\section*{Hess--Schaad resonance energy per $\pi$ electron}

The Hess--Schaad resonance energy of a conjugated molecule is its H\"uckel $\pi$ energy minus a sum of bond energies that describe acyclic polyenes. Divided by the number of $\pi$ electrons, it is the resonance energy per electron, REPE. It is derived here for unbranched chains $\mathrm{C}_N\mathrm{H}_{N+2}$ and for the $[N]$annulenes $\mathrm{C}_N\mathrm{H}_N$, with $N$ even and $N\ge4$.

\subsection*{Premises and conventions}

\textbf{H\"uckel model.} Each of the $N$ carbon atoms carries one $p$ orbital, and these orbitals are orthonormal. The one-electron Hamiltonian has the diagonal element $\alpha$ on every atom, the same element $\beta<0$ for every bonded pair, and zero elsewhere. There is thus no bond alternation and no sign reversal around a ring. The molecule is neutral, with $N_e=N$ $\pi$ electrons. They fill the orbitals from the lowest upward, at most two to an orbital, and $E_\pi$ is the sum of their orbital energies. The model contains no explicit electron repulsion and no $\sigma$ energy. We write
\begin{equation}
\varepsilon_k=\alpha+x_k\beta,\qquad E_\pi=N\alpha+X\beta,\qquad X=\sum_k \nu_k x_k ,
\label{eq:X}
\end{equation}
where $\nu_k$ is the occupation of orbital $k$. Since $\beta<0$, orbitals with $x_k>0$ are bonding, and a larger $X$ means a lower energy.

\textbf{Additive reference.} The bonds of a Kekul\'e structure are sorted into three types: terminal double bonds $\mathrm{CH_2{=}CH}$ (index $t$), inner double bonds $\mathrm{CH{=}CH}$ (index $d$) and single bonds $\mathrm{CH{-}CH}$ (index $s$). Each of the $n_i$ bonds of type $i$ contributes the energy $E_i=e_i\beta$, so that
\begin{equation}
E_{\mathrm{ref}}=N\alpha+X_{\mathrm{ref}}\,\beta,\qquad X_{\mathrm{ref}}=\sum_i n_i e_i .
\label{eq:ref}
\end{equation}
The resonance energy and its value per electron are defined by
\begin{equation}
\mathrm{RE}=E_\pi-E_{\mathrm{ref}}=R\beta,\qquad
\mathrm{REPE}=\frac{\mathrm{RE}}{N_e}=r\beta,\qquad
r=\frac{R}{N}=\frac{X-\sum_i n_ie_i}{N}.
\label{eq:def}
\end{equation}
The term $N\alpha$ cancels. A positive $r$ means that the molecule lies below its reference. A ring is called aromatic on a given scale if $r>0$ and antiaromatic if $r<0$.

\textbf{Two sets of increments.} Both sets take $e_t=2$ by convention. The \emph{Hess--Schaad set}, labelled HS, has $e_d=2.070$ and $e_s=0.466$; these two values enter as assumed parameters of the model. The \emph{long-chain set}, labelled $\infty$, is defined by the demand that $R$ vanish for a chain as $N\to\infty$. For either set we abbreviate
\begin{equation}
S=e_d+e_s,\qquad \delta=\frac{4}{\pi}-\frac{S}{2}.
\label{eq:delta}
\end{equation}

\subsection*{Statement}

\textbf{(a) Chains are additive up to a vanishing remainder.} For a chain,
\begin{equation}
X_{\mathrm{chain}}(N)=\frac{2}{\sin[\pi/(2N+2)]}-2=\frac{4N}{\pi}+\frac{4}{\pi}-2+\rho_N ,
\label{eq:chain}
\end{equation}
where $\rho_N$ is positive and decreases to zero. The long-chain set therefore has $S=8/\pi$, that is, $4/\pi$ per atom, and $\delta=0$.

\textbf{(b) Annulenes.} With $n=1,2,\dots$ and any set of increments,
\begin{equation}
r=\begin{cases}
\dfrac{4}{N\sin(\pi/N)}-\dfrac{S}{2}, & N=4n+2,\\[2ex]
\dfrac{4}{N}\cot\dfrac{\pi}{N}-\dfrac{S}{2}, & N=4n.
\end{cases}
\label{eq:r}
\end{equation}
With the Hess--Schaad set the model gives $\mathrm{REPE}=+0.065\,\beta$ for benzene and $\mathrm{REPE}=-0.268\,\beta$ for cyclobutadiene.

\textbf{(c) Large rings.} With the long-chain set, $R_\infty$ is positive for every ring with $N=4n+2$ and negative for every ring with $N=4n$, and
\begin{equation}
R_\infty=\begin{cases}
+\dfrac{2\pi}{3N}+O(N^{-3}), & N=4n+2,\\[2ex]
-\dfrac{4\pi}{3N}+O(N^{-3}), & N=4n.
\end{cases}
\label{eq:asym}
\end{equation}

\textbf{(d) Change of reference.} For every annulene,
\begin{equation}
r_{\mathrm{HS}}=r_\infty+\delta_{\mathrm{HS}},\qquad \delta_{\mathrm{HS}}=0.00524.
\label{eq:shift}
\end{equation}
Both series of rings therefore tend to $\delta_{\mathrm{HS}}$ on the Hess--Schaad scale and to zero on the long-chain scale.

\subsection*{Proof}

\textbf{1. The secular equations and a cosine sum.} Let $c_j$ be the coefficient of an orbital on atom $j$. Subtracting $\alpha c_j$ from the eigenvalue equation and dividing by $\beta$ gives
\begin{equation}
c_{j-1}+c_{j+1}=x\,c_j,\qquad j=1,\dots,N.
\label{eq:sec}
\end{equation}
For a chain the missing neighbours are expressed by $c_0=c_{N+1}=0$. For a ring $c_{j+N}=c_j$. By the addition theorems, both $\sin j\theta$ and $\exp(\mathrm{i}j\theta)$ satisfy the recurrence with $x=2\cos\theta$, and the boundary conditions select $\theta$.

The total energies are then sums of cosines. Sum the identity
\begin{equation}
2\sin\frac{\theta}{2}\,\cos k\theta=\sin\left(k+\tfrac12\right)\theta-\sin\left(k-\tfrac12\right)\theta
\end{equation}
over $k=-K,\dots,K$. The right side telescopes to $2\sin(K+\tfrac12)\theta$. For $\sin(\theta/2)\ne0$ this gives
\begin{equation}
\sum_{k=-K}^{K}\cos k\theta=1+2\sum_{k=1}^{K}\cos k\theta=\frac{\sin\left(K+\frac12\right)\theta}{\sin(\theta/2)} .
\label{eq:dir}
\end{equation}

\textbf{2. Two series.} The partial-fraction expansion of the cotangent, valid for non-integer $z$, reads
\begin{equation}
\cot\pi z=\frac{1}{\pi z}-\frac{2z}{\pi}\sum_{j=1}^{\infty}\frac{1}{j^2-z^2}.
\end{equation}
For $0<z<1$ each fraction is a geometric series in $z^2/j^2$. All terms are positive, so the two summations may be interchanged:
\begin{equation}
\cot\pi z=\frac{1}{\pi z}-\frac{2}{\pi}\sum_{p=1}^{\infty}\zeta(2p)\,z^{2p-1},\qquad
\zeta(2p)=\sum_{j=1}^{\infty}j^{-2p}.
\label{eq:cot}
\end{equation}
Inserting this twice into $1/\sin u=\cot(u/2)-\cot u$ yields
\begin{equation}
\frac{1}{\sin\pi z}=\frac{1}{\pi z}+\frac{2}{\pi}\sum_{p=1}^{\infty}\eta(2p)\,z^{2p-1},\qquad
\eta(2p)=\left(1-2^{1-2p}\right)\zeta(2p).
\label{eq:csc}
\end{equation}
The factor $1-2^{1-2p}$ reverses the sign of the even-$j$ terms of $\zeta(2p)$, so $\eta(2p)=1-2^{-2p}+3^{-2p}-\cdots$. This series alternates with decreasing terms, and hence $0<\eta(2p)<1$. The numbers $\zeta(2p)$ are positive and decrease with $p$. The values needed below are $\zeta(2)=\pi^2/6$, $\zeta(4)=\pi^4/90$ and $\eta(2)=\pi^2/12$.

\textbf{3. The energy of a chain.} The choice $c_j=\sin j\theta$ meets $c_0=0$, and $c_{N+1}=0$ requires $(N+1)\theta$ to be a multiple of $\pi$. Thus
\begin{equation}
x_k=2\cos\frac{k\pi}{N+1},\qquad k=1,\dots,N.
\end{equation}
These $N$ values are distinct and so form the whole spectrum. They decrease with $k$, and the electrons fill $k=1,\dots,N/2$ doubly. In Eq.~\eqref{eq:dir} take $K=N/2$ and $\theta=\pi/(N+1)$. Then $(K+\tfrac12)\theta=\pi/2$, the numerator is 1, and
\begin{equation}
X_{\mathrm{chain}}=4\sum_{k=1}^{N/2}\cos\frac{k\pi}{N+1}
=2\left[\frac{1}{\sin[\pi/(2N+2)]}-1\right].
\end{equation}
This is the first form of Eq.~\eqref{eq:chain}. Equation~\eqref{eq:csc} with $z=1/(2N+2)$ gives the second form, with
\begin{equation}
\rho_N=\frac{4}{\pi}\sum_{p=1}^{\infty}\frac{\eta(2p)}{(2N+2)^{2p-1}}=\frac{\pi}{6(N+1)}+O(N^{-3}).
\label{eq:rho}
\end{equation}
Every term is positive and decreases with $N$. Hence $\rho_N$ is positive and decreases to zero.

\textbf{4. The increments.} The Kekul\'e structure of a chain has $n_t=2$, $n_d=N/2-2$ and $n_s=N/2-1$. Therefore
\begin{equation}
X_{\mathrm{ref}}^{\mathrm{chain}}=\frac{N}{2}\,S+2e_t+e_s-2S .
\label{eq:refchain}
\end{equation}
This is linear in $N$, with one slope and one intercept for three increments. Adding $a/2$ to $e_t$, $a$ to $e_d$ and $-a$ to $e_s$ changes neither the slope nor the intercept, so one increment can be chosen freely. The convention $e_t=2$ gives the terminal bond the value of ethylene, whose bonding orbital has $x=1$ and holds two electrons.

Subtracting Eq.~\eqref{eq:refchain} from Eq.~\eqref{eq:chain} gives
\begin{equation}
R_{\mathrm{chain}}=N\delta+\left(\frac{4}{\pi}-2-2e_t-e_s+2S\right)+\rho_N .
\end{equation}
Since $\rho_N\to0$, this tends to zero if and only if both $\delta$ and the bracket vanish. The first condition gives $S=8/\pi$, and the second then gives $2e_t+e_s=20/\pi-2$. With $e_t=2$ the long-chain set is
\begin{equation}
e_d=6-\frac{12}{\pi}=2.1803,\qquad e_s=\frac{20}{\pi}-6=0.3662,\qquad S=\frac{8}{\pi}=2.5465.
\end{equation}
This completes the proof of (a).

A slope taken between two finite chains, with $N$ and $N'>N$ atoms, is smaller than $8/\pi$, because $\rho_N>\rho_{N'}$:
\begin{equation}
\frac{X_{\mathrm{chain}}(N')-X_{\mathrm{chain}}(N)}{(N'-N)/2}
=\frac{8}{\pi}-\frac{2(\rho_N-\rho_{N'})}{N'-N}<\frac{8}{\pi}.
\end{equation}
The Hess--Schaad sum $S_{\mathrm{HS}}=2.536$ is a slope of this size. It lies between the step from $N=8$ to $10$, which is $2.5358$, and the step from $N=10$ to $12$, which is $2.5391$. Evaluating Eqs.~\eqref{eq:chain} and \eqref{eq:refchain} with this set for the chains $N=4,6,\dots,18$ gives a largest $|r_{\mathrm{HS}}|$ of $0.0026$, reached at $N=8$. The assumed increments thus reproduce $X/N$ for each of these chains to within that amount.

\textbf{5. The energy of a ring.} The choice $c_j=\exp(\mathrm{i}j\theta)$ is periodic if $N\theta$ is a multiple of $2\pi$. Thus
\begin{equation}
x_k=2\cos\frac{2\pi k}{N},\qquad k=-\frac{N}{2}+1,\dots,\frac{N}{2}.
\label{eq:ringx}
\end{equation}
The $N$ coefficient vectors are mutually orthogonal, so the spectrum is complete. The value $x_k$ decreases with $|k|$. It is positive for $|k|<N/4$ and zero for $|k|=N/4$, which is an integer when $N=4n$.

For $N=4n+2$ the bonding orbitals are $k=-n,\dots,n$. These $2n+1$ orbitals take all $4n+2$ electrons. In Eq.~\eqref{eq:dir} put $K=n$ and $\theta=2\pi/N$, so that $(K+\tfrac12)\theta=(2n+1)\pi/N=\pi/2$. Then
\begin{equation}
X_{\mathrm{ring}}=4\sum_{k=-n}^{n}\cos\frac{2\pi k}{N}=\frac{4}{\sin(\pi/N)} .
\label{eq:Xa}
\end{equation}

For $N=4n$ the bonding orbitals are $k=-(n-1),\dots,n-1$, and they take $4n-2$ electrons. The last two electrons enter the pair $k=\pm n$. This pair has $x=0$ and adds nothing to $X$, however the two electrons are distributed in it. Now $K=n-1$ and $(K+\tfrac12)\theta=\pi/2-\pi/N$, so that
\begin{equation}
X_{\mathrm{ring}}=4\,\frac{\sin(\pi/2-\pi/N)}{\sin(\pi/N)}=4\cot\frac{\pi}{N}.
\label{eq:Xb}
\end{equation}

\textbf{6. The resonance energy of a ring.} Either Kekul\'e structure of an annulene has $n_t=0$ and $n_d=n_s=N/2$. The reference is therefore the same for both:
\begin{equation}
X_{\mathrm{ref}}^{\mathrm{ring}}=\frac{N}{2}\,S .
\label{eq:refring}
\end{equation}
It depends on the increments through their sum $S$, and so is unaffected by the free choice made in step 4. Inserting Eqs.~\eqref{eq:Xa}, \eqref{eq:Xb} and \eqref{eq:refring} into Eq.~\eqref{eq:def} gives Eq.~\eqref{eq:r}.

For benzene $X=4/\sin(\pi/6)=8$, and for cyclobutadiene $X=4\cot(\pi/4)=4$. Hence
\begin{equation}
r_{\mathrm{HS}}(6)=\frac{8-3S_{\mathrm{HS}}}{6}=+0.0653,\qquad
r_{\mathrm{HS}}(4)=\frac{4-2S_{\mathrm{HS}}}{4}=-0.2680.
\end{equation}
This proves (b).

\textbf{7. Signs and large-ring behaviour.} With the long-chain set the reference of a ring is $4N/\pi$. Put $z=1/N$ in Eqs.~\eqref{eq:csc} and \eqref{eq:cot} and multiply by 4. The first term of each expansion is $4N/\pi$ and cancels the reference, leaving
\begin{equation}
R_\infty=\begin{cases}
+\dfrac{8}{\pi}\displaystyle\sum_{p=1}^{\infty}\frac{\eta(2p)}{N^{2p-1}}, & N=4n+2,\\[3ex]
-\dfrac{8}{\pi}\displaystyle\sum_{p=1}^{\infty}\frac{\zeta(2p)}{N^{2p-1}}, & N=4n.
\end{cases}
\label{eq:series}
\end{equation}
Within each series all terms have one sign, which fixes the sign of $R_\infty$ for every ring: this is H\"uckel's $4n+2$ rule on the long-chain scale. Each term also shrinks with $N$, so $|R_\infty|$ and $|r_\infty|$ decrease monotonically along each series.

The terms with $p=1$ are $(8/\pi)(\pi^2/12)/N=2\pi/(3N)$ and $-(8/\pi)(\pi^2/6)/N=-4\pi/(3N)$. To bound the rest, use $\eta(2p)<1$, $\zeta(2p)\le\zeta(4)$ for $p\ge2$, and the geometric sum $\sum_{p\ge2}N^{1-2p}=1/[N(N^2-1)]$. The result is
\begin{equation}
0<R_\infty-\frac{2\pi}{3N}<\frac{8}{\pi N(N^2-1)},\qquad N=4n+2,
\label{eq:bounda}
\end{equation}
\begin{equation}
0<-R_\infty-\frac{4\pi}{3N}<\frac{4\pi^3}{45\,N(N^2-1)},\qquad N=4n.
\label{eq:boundb}
\end{equation}
These bounds prove (c). Per electron, the leading terms are $+2\pi/(3N^2)$ and $-4\pi/(3N^2)$. At leading order the destabilisation of the $4n$ series has twice the coefficient of the stabilisation of the $4n+2$ series.

\textbf{8. Change of reference.} In Eq.~\eqref{eq:r} the increments appear in the single term $-S/2$. Replacing $S=8/\pi$ by $S_{\mathrm{HS}}$ adds $4/\pi-S_{\mathrm{HS}}/2=\delta_{\mathrm{HS}}$ to $r$, whatever the ring size. Since $r_\infty\to0$, this proves (d).

By step 7, $r_{\mathrm{HS}}$ falls monotonically to $\delta_{\mathrm{HS}}>0$ along the $4n+2$ series and is positive throughout. Along the $4n$ series it rises monotonically from a negative value to the same positive limit, so it changes sign once. Equation~\eqref{eq:r} gives $r_{\mathrm{HS}}(28)=-0.00011$ and $r_{\mathrm{HS}}(32)=+0.00115$. With the assumed increments, the two scales therefore classify all annulenes up to $N=30$ alike. For $4n$ rings with $N\ge32$ the positive $r_{\mathrm{HS}}$ comes from the offset $\delta_{\mathrm{HS}}$, since $r_\infty$ remains negative.

The resonance energy per electron in units of $\beta$, $r$, is plotted from Eq.~\eqref{eq:r} against the ring size for $S_{\mathrm{HS}}=2.536$ and for $S=8/\pi$, with $N$ treated as continuous; only $N=4n+2$ or $N=4n$ on the respective curve corresponds to a ring. On the long-chain scale the two series approach zero from opposite sides. The Hess--Schaad curves are the same curves raised by $\delta_{\mathrm{HS}}=0.00524$, so that the $4n$ curve crosses zero between $N=28$ and $N=32$.

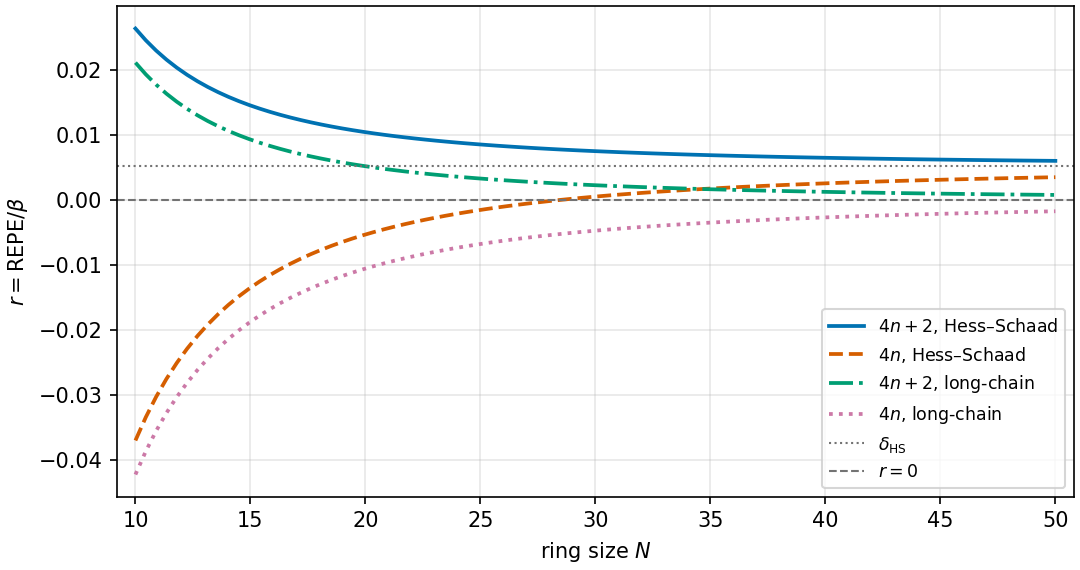

\subsection*{Illustration: [18]annulene}

The equal-bond model of $\mathrm{C_{18}H_{18}}$ has $N=N_e=18$ and belongs to the $4n+2$ series with $n=4$. By Eq.~\eqref{eq:ringx} the nine occupied orbitals have $x_0=2$, $x_{\pm1}=1.8794$, $x_{\pm2}=1.5321$, $x_{\pm3}=1$ and $x_{\pm4}=0.3473$. Their sum, with two electrons in each, agrees with Eq.~\eqref{eq:Xa}:
\begin{equation}
X=\frac{4}{\sin(\pi/18)}=23.0351.
\end{equation}
A Kekul\'e structure has nine $\mathrm{CH{=}CH}$ and nine $\mathrm{CH{-}CH}$ bonds, so $X_{\mathrm{ref}}=9S$. To express the results as energies we assume $\beta=-2.5$~eV. All entries of the table are values of the model.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Hess--Schaad set & long-chain set\\
\hline
$X_{\mathrm{ref}}$ & $22.8240$ & $22.9183$\\
$R$ & $0.2111$ & $0.1168$\\
$r$ & $0.01173$ & $0.00649$\\
RE (eV) & $-0.528$ & $-0.292$\\
REPE (meV) & $-29.3$ & $-16.2$\\
\hline
\end{tabular}
\end{center}

The leading term of Eq.~\eqref{eq:asym} is $2\pi/54=0.1164$. It lies below $R_\infty$ by $0.000415$, within the bound $0.000438$ of Eq.~\eqref{eq:bounda}. The two values of $r$ differ by $\delta_{\mathrm{HS}}$, which makes up $45$ percent of $r_{\mathrm{HS}}$. The model ring is aromatic on both scales. Its Hess--Schaad resonance energy per $\pi$ electron is $+0.0117\,\beta$, which is $18$ percent of the value for benzene in the same model.